\section{The single-Gaussian assumption in the thermal-spike track radius}

A fast Au ion crossing amorphous SiO$_2$ is modelled as a straight, infinitely long line source. It deposits heat $gS$ per unit length at $t=0$, where $S$ is the stopping power and $g$ a constant fraction. The volumetric heat capacity $C$ and diffusivity $D$ are constant, and there is no latent heat. The track comprises all material whose temperature rise $\theta$ reaches $\theta_m$.

\subsection*{Where the assumption enters}

Let the initial heat profile be proportional to $e^{-r^2/a^2}$. Conduction conserves the heat and keeps the profile Gaussian:
\begin{equation}
\theta=\frac{gS}{\pi C w}\,e^{-r^2/w},\qquad w=a^2+4Dt .
\label{eq:single}
\end{equation}
With $S_0=\pi C a^2\theta_m/g$, the contour $\theta=\theta_m$ lies at
\begin{equation}
r^2=h(w)=w\ln\frac{S a^2}{S_0 w}.
\label{eq:contour}
\end{equation}
The single exponential in \eqref{eq:single} is what makes this contour explicit. Since $h''=-1/w<0$, the largest radius for $w\ge a^2$ occurs at $w_*=a^2$ if $S_0<S<eS_0$, and at $w_*=a^2S/(eS_0)$ if $S\ge eS_0$. Hence
\begin{equation}
R_0^2=\begin{cases}a^2\ln(S/S_0), & S_0<S<eS_0,\\ a^2S/(eS_0), & S\ge eS_0.\end{cases}
\label{eq:zero}
\end{equation}

\subsection*{First correction}

Now let half the heat start in a narrower Gaussian core and half in a wider one, with squared widths $(1\mp\delta)a^2$ and $0<\delta<1$. The total heat and the heat-weighted mean of $r^2$ are unchanged, and $S_0$ keeps its definition. By linearity,
\begin{equation}
\theta=\frac{gS}{2\pi C}\sum_{\pm}\frac{e^{-r^2/(w\pm\delta a^2)}}{w\pm\delta a^2}.
\label{eq:double}
\end{equation}
The terms odd in $\delta$ cancel. Using
\begin{equation}
\frac{\partial^2}{\partial w^2}\frac{e^{-r^2/w}}{w}=\frac{2}{w^3}L_2\!\left(\frac{r^2}{w}\right)e^{-r^2/w},\qquad L_2(x)=1-2x+\frac{x^2}{2},
\end{equation}
the contour becomes, at fixed $S/S_0$,
\begin{equation}
r^2=h(w)+\delta^2\frac{a^4}{w}L_2\!\left(\frac{h(w)}{w}\right)+O(\delta^4).
\end{equation}
An interior maximum shifts by $O(\delta^2)$ in $w$, which changes $h$ by $O(\delta^4)$ because $h'(w_*)=0$; an endpoint maximum with $h'(a^2)<0$ stays in place. The correction can therefore be evaluated at $w_*$. In the upper regime $h(w_*)/w_*=1$ and $L_2(1)=-1/2$, so
\begin{equation}
R^2-R_0^2=\begin{cases}\delta^2a^2L_2\bigl(\ln(S/S_0)\bigr), & S_0<S<eS_0,\\[2pt] -\dfrac{\delta^2a^2}{2}\,\dfrac{eS_0}{S}, & S\ge eS_0,\end{cases}
\label{eq:corr}
\end{equation}
up to $O(\delta^4)$. The correction is positive below $S=S_0e^{2-\sqrt2}$ and negative above. In the upper regime its ratio to $R_0^2$ falls as $S^{-2}$.

\subsection*{Size for Au ions in amorphous SiO$_2$}

The model uses assumed values $a=4.5$ nm, $S_0=4$ keV/nm and $\delta=0.3$, with assumed stopping powers of 6 and 16 keV/nm, one in each regime. The sign change then falls at 7.19 keV/nm.

At 6 keV/nm, $R_0=2.87$ nm, and \eqref{eq:corr} with $R-R_0\simeq(R^2-R_0^2)/(2R_0)$ enlarges the radius by 0.086 nm, or 3.0\%. Numerical maximisation of the contour of \eqref{eq:double} gives an increase of 0.068 nm.

At 16 keV/nm, $R_0=5.46$ nm, and the radius shrinks by 0.057 nm, or 1.0\%; numerical maximisation gives a decrease of 0.053 nm.

The stopping power $S$ is varied in the plot of $R^2-R_0^2$, with $a=4.5$ nm, $S_0=4$ keV/nm and $\delta=0.3$ held fixed; the first correction \eqref{eq:corr} is compared with numerical maximisation of the contour of \eqref{eq:double}. Both curves pass from positive to negative as $S$ increases and return towards zero in the upper regime. The first correction has a sharp minimum at $S=eS_0$, where the numerical curve is rounded and less deep.

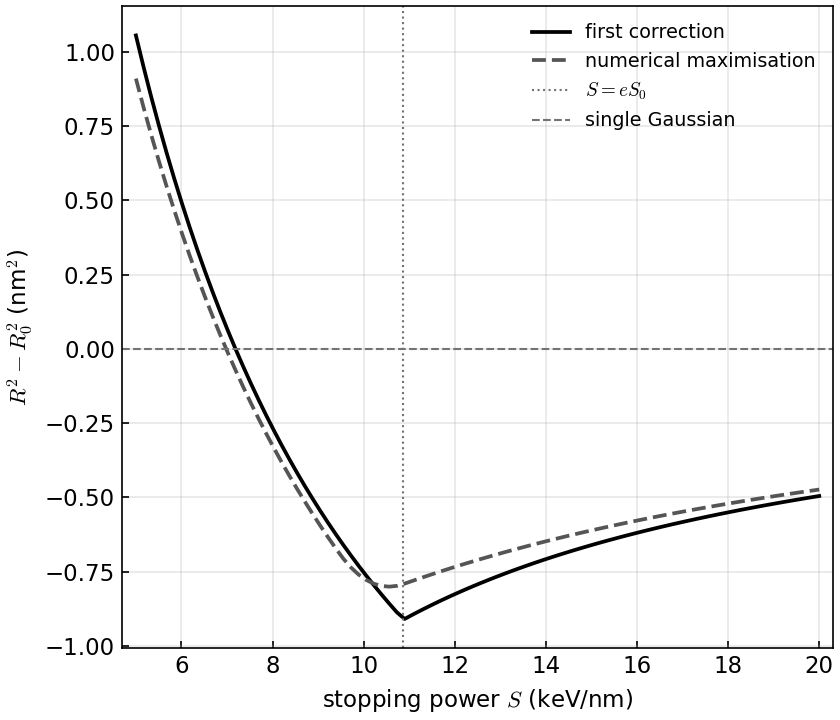

